## Appendix. Reflectivity of a growing monolayer in the optical-layer model

### A.1 Model and result

Electrons of kinetic energy $E$ strike a surface at the glancing angle $\theta$. The coordinate $z$ points into the crystal and the time dependence is $e^{-i\omega t}$, so that $e^{iqz}$ with $q>0$ travels inward. A growing monolayer of height $d$ covers the fraction $c$ of a semi-infinite substrate. The crystal is represented by a real, uniform inner potential $V_0>0$, in which the electron has the potential energy $-eV_0$. The partial layer is represented by its lateral average $cV_0$.

Spin is ignored, and the relativistic expression for the squared wave number is linearised in the potential. With $E_0$ the rest energy of the electron and $c_0$ the speed of light, define

$$k=\frac{\sqrt{E(E+2E_0)}}{\hbar c_0},\qquad k_z=k\sin\theta,\qquad U_0=\frac{2(E+E_0)\,eV_0}{(\hbar c_0)^2}. \tag{A1}$$

The potential does not depend on the lateral coordinates. The parallel wave vector is therefore conserved, and the normal motion obeys

$$\psi''+\left[k_z^2+U(z)\right]\psi=0,\qquad U(z)=\begin{cases}0, & z<0,\\ cU_0, & 0<z<d,\\ U_0, & z>d.\end{cases} \tag{A2}$$

The normal wave numbers in vacuum, layer and substrate are $q_0=k_z$, $q_1=\sqrt{k_z^2+cU_0}$ and $q_2=\sqrt{k_z^2+U_0}$. We use the abbreviations

$$r_{ij}=\frac{q_i-q_j}{q_i+q_j},\qquad \varphi=q_1d,\qquad p=e^{2i\varphi},\qquad u=\frac{U_0}{k_z^2},\qquad \kappa=k_zd. \tag{A3}$$

In vacuum $\psi=e^{ik_zz}+re^{-ik_zz}$, which refers the phase of the specular amplitude $r$ to the top of the layer. The reflectivity is $R=|r|^2$, and $R_F$ denotes its value for a flat surface. Sections A.2 and A.3 each show that

$$r=\frac{r_{01}+r_{12}\,p}{1+r_{01}r_{12}\,p} \tag{A4}$$

to all orders in $U_0$, and that this reduces to the two-level law

$$\frac{R}{R_F}\simeq 1-4c(1-c)\sin^2(k_zd)\qquad\text{for } u\ll1 \text{ and } u\kappa\ll1. \tag{A5}$$

### A.2 First route: matching of the wave function

**Amplitude.** In each region the solution of (A2) is a sum of two plane waves. No electrons arrive from inside the crystal, so the substrate carries the inward wave alone:

$$\psi=Ae^{iq_1z}+Be^{-iq_1z}\quad(0<z<d),\qquad \psi=te^{iq_2(z-d)}\quad(z>d).$$

Since $U$ is finite, $\psi$ and $\psi'$ are continuous. At $z=d$ this requires

$$Ae^{i\varphi}+Be^{-i\varphi}=t,\qquad q_1\left(Ae^{i\varphi}-Be^{-i\varphi}\right)=q_2t.$$

Eliminating $t$ gives $(q_1-q_2)Ae^{i\varphi}=(q_1+q_2)Be^{-i\varphi}$, that is, $B/A=r_{12}p$. At $z=0$ the conditions are

$$1+r=A+B,\qquad q_0(1-r)=q_1(A-B).$$

Their ratio no longer contains the normalisation of the interior wave:

$$\frac{1-r}{1+r}=\frac{q_1}{q_0}\,\frac{1-r_{12}p}{1+r_{12}p}.$$

Solving for $r$ yields

$$r=\frac{(q_0-q_1)+(q_0+q_1)\,r_{12}p}{(q_0+q_1)+(q_0-q_1)\,r_{12}p},$$

and division of numerator and denominator by $q_0+q_1$ gives (A4). At $c=0$ we have $r_{01}=0$ and $r=r_{02}p$, while at $c=1$ we have $r_{12}=0$ and $r=r_{02}$. Both flat surfaces thus have the reflectivity $R_F=r_{02}^2$.

**Kinematic limit.** Writing $r_{ij}=(q_i^2-q_j^2)/(q_i+q_j)^2$ displays the order of each coefficient:

$$r_{01}=-\frac{cU_0}{(q_0+q_1)^2},\qquad r_{12}=-\frac{(1-c)U_0}{(q_1+q_2)^2},\qquad r_{02}=-\frac{U_0}{(q_0+q_2)^2}.$$

Each denominator equals $4k_z^2[1+O(u)]$. For $u\ll1$ the three coefficients become $-cu/4$, $-(1-c)u/4$ and $-u/4$, and the denominator of (A4) is $1+O(u^2)$.

The phase needs a condition of its own. Refraction in the layer advances it by

$$\varphi-\kappa=\frac{c\,u\kappa}{1+\sqrt{1+cu}}\le\frac{c\,u\kappa}{2},$$

so that $p=e^{2i\kappa}[1+O(u\kappa)]$. At fixed $d$ and $U_0$, both $u$ and $u\kappa=U_0d/k_z$ decrease as $k_z$ grows, but a small $u$ does not imply a small $u\kappa$, because $\kappa$ can be large. When both are small, (A4) becomes

$$r_{\rm kin}=-\frac{u}{4}\left[c+(1-c)e^{2i\kappa}\right]. \tag{A6}$$

The squared modulus of the bracket is

$$c^2+(1-c)^2+2c(1-c)\cos2\kappa=1-4c(1-c)\sin^2\kappa,$$

and division of $|r_{\rm kin}|^2$ by $R_F\simeq u^2/16$ gives (A5).

### A.3 Second route: adding the layer slice by slice

This route treats the amplitude as a function of the layer thickness and derives a differential equation for it, using neither the interior wave function nor matching conditions.

**One slice.** The outgoing wave $e^{ik_z|z|}$ satisfies $(\partial_z^2+k_z^2)\,e^{ik_z|z|}=2ik_z\delta(z)$. For a slice of potential $U$ and thickness $h$ standing alone in vacuum, the wave equation is therefore equivalent to

$$\psi(z)=e^{ik_zz}+\frac{iU}{2k_z}\int_0^h e^{ik_z|z-z'|}\,\psi(z')\,dz'.$$

Inside the slice $\psi=1+O(h)$. To first order in $h$ the slice acts as a sheet with the reflection and transmission amplitudes

$$\rho=\frac{iUh}{2k_z},\qquad \tau=1+\rho,$$

which by symmetry are the same for incidence from either side.

**Recursion.** Let $r(s)$ be the amplitude of the substrate carrying a layer of thickness $s$, referred to the top of that layer. Add one slice, represented by a sheet at the distance $h$ above the top. A wave is either reflected by the sheet at once, or it crosses the sheet, makes one or more round trips between sheet and stack, and crosses the sheet again. Each round trip contributes $r(s)e^{2ik_zh}$, and each reflection from the underside of the sheet contributes $\rho$.

The crystal contains no source, so $|r|\le1$, and the geometric series converges for small $h$:

$$r(s+h)=\rho+\frac{\tau^2\,r(s)\,e^{2ik_zh}}{1-\rho\,r(s)\,e^{2ik_zh}}+O(h^2).$$

The terms of first order in $h$ give the Riccati equation

$$\frac{dr}{ds}=2ik_zr+\frac{iU}{2k_z}(1+r)^2. \tag{A7}$$

**Initial value.** Adding a slice with $U=U_0$ to the bare semi-infinite substrate reproduces that substrate. Its amplitude must therefore make the right side of (A7) vanish:

$$r(0)=-\frac{u}{4}\,[1+r(0)]^2. \tag{A8}$$

The roots of this quadratic are $r_{02}$ and $1/r_{02}$. The condition $|r|\le1$ selects $r(0)=r_{02}$, so that $R_F=r_{02}^2$.

**Integration.** In the layer $U=cU_0=q_1^2-k_z^2$, and the right side of (A7) factorises:

$$\frac{dr}{ds}=2iq_1\,\frac{(r-r_{01})(1-r_{01}r)}{1-r_{01}^2}.$$

Introduce the variable

$$w=\frac{r-r_{01}}{1-r_{01}r},\qquad \frac{dw}{dr}=\frac{1-r_{01}^2}{(1-r_{01}r)^2}.$$

It obeys $dw/ds=2iq_1w$, whence $w(d)=w(0)\,p$. Its initial value is

$$w(0)=\frac{r_{02}-r_{01}}{1-r_{01}r_{02}}=\frac{2q_0(q_1-q_2)}{2q_0(q_1+q_2)}=r_{12}.$$

The inverse transformation $r=(r_{01}+w)/(1+r_{01}w)$, taken at $s=d$, is (A4).

**Kinematic limit.** In the factor $(1+r)^2=1+2r+r^2$ of (A7), the first term is a single reflection by the new slice. The term $2r$ is forward scattering by the slice on the way in and out, and $r^2$ is reflection from its underside. Single scattering retains the first term, which makes the equation linear:

$$\frac{dr_{\rm kin}}{ds}=2ik_zr_{\rm kin}+\frac{iU}{2k_z}.$$

The stationary value for the substrate is now $-u/4$. Integration through the layer gives

$$r_{\rm kin}(d)=-\frac{u}{4}e^{2i\kappa}+\frac{icU_0}{2k_z}\int_0^d e^{2ik_z(d-s)}\,ds=-\frac{u}{4}\left[c+(1-c)e^{2i\kappa}\right].$$

This is (A6). It is the sum of the waves from two levels with the weights $c$ and $1-c$, the wave from the lower level being delayed by the phase $2k_zd$. Its squared modulus divided by $u^2/16$ is (A5).

**Bound on the remainder.** For any thickness $s$, the solution found above has

$$|r(s)|^2=1-\frac{(1-r_{01}^2)(1-r_{12}^2)}{1+r_{01}^2r_{12}^2+2r_{01}r_{12}\cos2q_1s}.$$

Since $r_{01}r_{12}\ge0$, this is largest when the cosine equals 1, as it does at $s=0$. Together with (A8) and $-1<r_{02}<0$, this gives $|r(s)|\le|r_{02}|\le u/4$.

The difference $\Delta=r-r_{\rm kin}$ obeys

$$\frac{d\Delta}{ds}=2ik_z\Delta+\frac{icU_0}{2k_z}\,(2r+r^2),\qquad \Delta(0)=-\frac{u}{4}\left(2r_{02}+r_{02}^2\right).$$

The first term of the differential equation changes the phase of $\Delta$ and leaves its modulus unchanged. Inserting $|\Delta(0)|\le u^2/8$ and $|2r+r^2|\le u/2+u^2/16$ and integrating over the thickness $d$, we obtain

$$|r-r_{\rm kin}|\le\frac{u}{4}\left[\frac{u}{2}+c\,u\kappa\left(1+\frac{u}{8}\right)\right]. \tag{A9}$$

Measured against the flat-surface amplitude $u/4$, the remainder vanishes when $u$ and $u\kappa$ do. These are the two conditions found by the first route.

### A.4 Coverage at the minimum

Multiplying the numerator and denominator of (A4) by $\tfrac12(q_0+q_1)(q_1+q_2)e^{-i\varphi}$ gives

$$r=\frac{q_1(q_0-q_2)\cos\varphi-i\,(q_0q_2-q_1^2)\sin\varphi}{q_1(q_0+q_2)\cos\varphi-i\,(q_0q_2+q_1^2)\sin\varphi}.$$

For either choice of sign, $(q_0q_2\mp q_1^2)^2-q_1^2(q_0\mp q_2)^2=-c(1-c)U_0^2$. With $U_0=q_2^2-q_0^2$, the squared modulus becomes

$$\frac{R}{R_F}=\frac{1-X}{1-R_FX},\qquad X=c(1-c)\,\frac{(q_0+q_2)^2}{q_1^2}\,\sin^2\varphi. \tag{A10}$$

The identity $q_1^2-c(1-c)(q_0+q_2)^2=[(1-c)q_0-cq_2]^2$ shows that $0\le X\le1$. Extinction, $X=1$, requires both $\sin^2\varphi=1$ and $c=q_0/(q_0+q_2)$, a coverage below one half.

Because $R_F<1$, the reflectivity decreases as $X$ increases, and its minima are the maxima of $X$. Put $b=U_0/q_1^2$, so that $d\varphi/dc=b\varphi/2$ and $db/dc=-b^2$. The minima then satisfy

$$g(c)\equiv\frac{d\ln X}{dc}=\frac1c-\frac1{1-c}+b\,(\varphi\cot\varphi-1)=0. \tag{A11}$$

The derivative

$$\frac{dg}{dc}=b^2-\frac1{c^2}-\frac1{(1-c)^2}-\frac{b^2\varphi\,(\varphi+\sin\varphi\cos\varphi)}{2\sin^2\varphi}$$

is negative, since $b<1/c$ and $\varphi>|\sin\varphi\cos\varphi|$. Between successive zeros of $X$, the function $g$ therefore falls monotonically from $+\infty$ to $-\infty$, and $R$ has one minimum there. The zeros lie at $c=0$, at $c=1$, and at any intermediate coverage where $\varphi=n\pi$ with integer $n$. At each of them $R$ returns to $R_F$.

For $\sin\kappa\ne0$, the two-level law has its minimum $\cos^2\kappa$ at $c=1/2$. Near that coverage the first two terms of $g$ reduce to $-8(c-\tfrac12)$. Expanding (A11) in $u$ at fixed $\kappa$ then gives

$$c_{\min}=\frac12+\frac{u}{8}\,(\kappa\cot\kappa-1)+O(u^2). \tag{A12}$$

The minimum thus leaves half coverage, in a direction set at this order by the sign of $\kappa\cot\kappa-1$. The scales of the displacement, $u\propto1/\sin^2\theta$ and $u\kappa\propto1/\sin\theta$, both grow as the angle is lowered.

**Example.** Take a model of a growing Ge(001) surface with an assumed monolayer height of 0.14 nm and an assumed inner potential of 15 V; all values below belong to this model. At 20 keV and a glancing angle of 3°, (A1) gives $k_z$ = 38.3 nm⁻¹ and $U_0$ = 409 nm⁻². Hence $\kappa$ = 5.36, $u$ = 0.279 and $R_F$ = 0.00378. The product $u\kappa$ = 1.50 exceeds one, so the second condition of (A5) is not met.

The root of (A11) is $c_{\min}$ = 0.297, where $R/R_F$ = 0.633; the first-order formula (A12) gives a coverage of 0.324. At half coverage (A10) gives $R/R_F$ = 0.719, against 0.364 from the two-level law.

At each angle in the table, $\varphi$ crosses no multiple of $\pi$ during the growth of the layer, so there is a single minimum.

| $\theta$ | $u$ | $u\kappa$ | $c_{\min}$ from (A11) | Minimum of $R/R_F$ from (A10) | Two-level minimum $\cos^2\kappa$ |
|---|---|---|---|---|---|
| 2° | 0.628 | 2.24 | 0.583 | 0.321 | 0.824 |
| 3° | 0.279 | 1.50 | 0.297 | 0.633 | 0.364 |
| 4° | 0.157 | 1.12 | 0.541 | 0.172 | 0.424 |
| 8° | 0.0395 | 0.563 | 0.477 | 0.063 | 0.014 |
| 15° | 0.0114 | 0.302 | 0.503 | 0.014 | 0.038 |

The minimum lies above half coverage at 2°, below it at 3°, and within one hundredth of it at 15°. At 3.33°, where $\kappa^2=4\pi^2-U_0d^2/2$, the half-filled layer has $\varphi=2\pi$. Half coverage is then a maximum of the reflectivity, with a minimum on either side.

The plot below shows $R/R_F$ from (A10) against the coverage at these four angles, for $E$ = 20 keV, $d$ = 0.14 nm and $V_0$ = 15 V, together with the two-level law (A5) at 3° and 15°. At 15° the two results lie close together, whereas at 3° the full result has a shallower minimum, displaced to $c$ = 0.297, and lacks the symmetry of the two-level law about half coverage. At 3.33° both minima are shallow, and the reflectivity stays near $R_F$ throughout the growth of the layer.

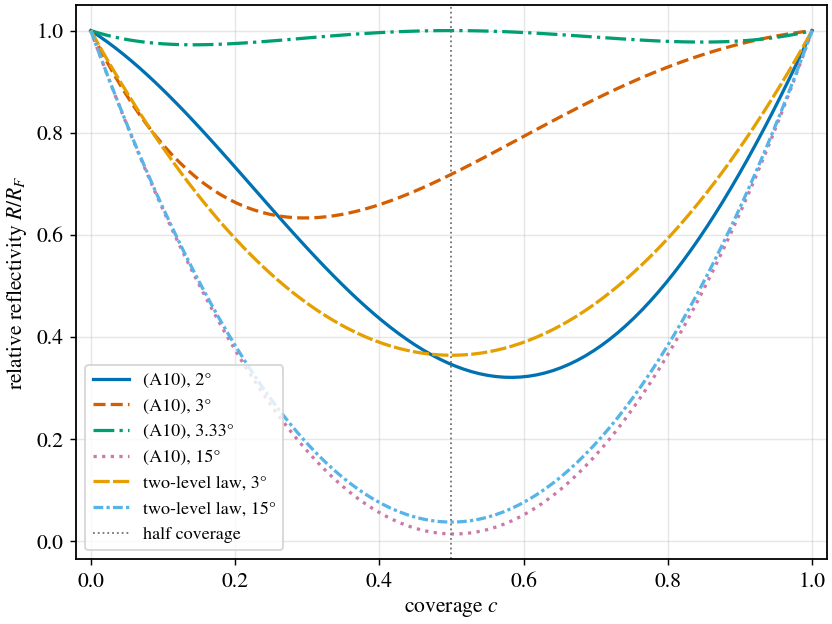

### A.5 What each route assumes

**Both routes** start from (A2). Scattering is elastic and the potential is real, so there is no absorption. The substrate is uniform, with no periodic potential, and growth involves a single incomplete level. The partial layer enters through its lateral average, which leaves out coupling to non-specular beams.

**The first route** uses the piecewise constant potential from the outset, to write the wave in each region as plane waves. It requires continuity of $\psi$ and $\psi'$ and the absence of a wave arriving from the depth of the substrate. The kinematic law is obtained from the complete solution: $u\ll1$ linearises the interface coefficients, and $u\kappa\ll1$ removes refraction from the phase.

**The second route** requires superposition of scattered waves and a bounded potential, so that a slice scatters in proportion to its thickness. Equation (A7) therefore holds for any bounded, piecewise continuous profile, and the uniformity of the layer enters at the integration. The substrate is specified by its invariance under the addition of a slice and by $|r|\le1$. This choice is equivalent to the boundary condition of the first route, because the rejected root $1/r_{02}$ results from reversing the sign of $q_2$, that is, from a wave arriving from inside the crystal.

In the second route the kinematic law follows from the premise of single scattering without use of (A4), and (A9) bounds what that premise omits. A single-scattering amplitude is linear in the potential, and the specular beam has zero parallel momentum transfer, so this amplitude depends on the lateral average alone. The two-level law consequently holds in single scattering for any arrangement of islands whose waves add coherently, whereas for (A4) the lateral averaging is a premise of the model.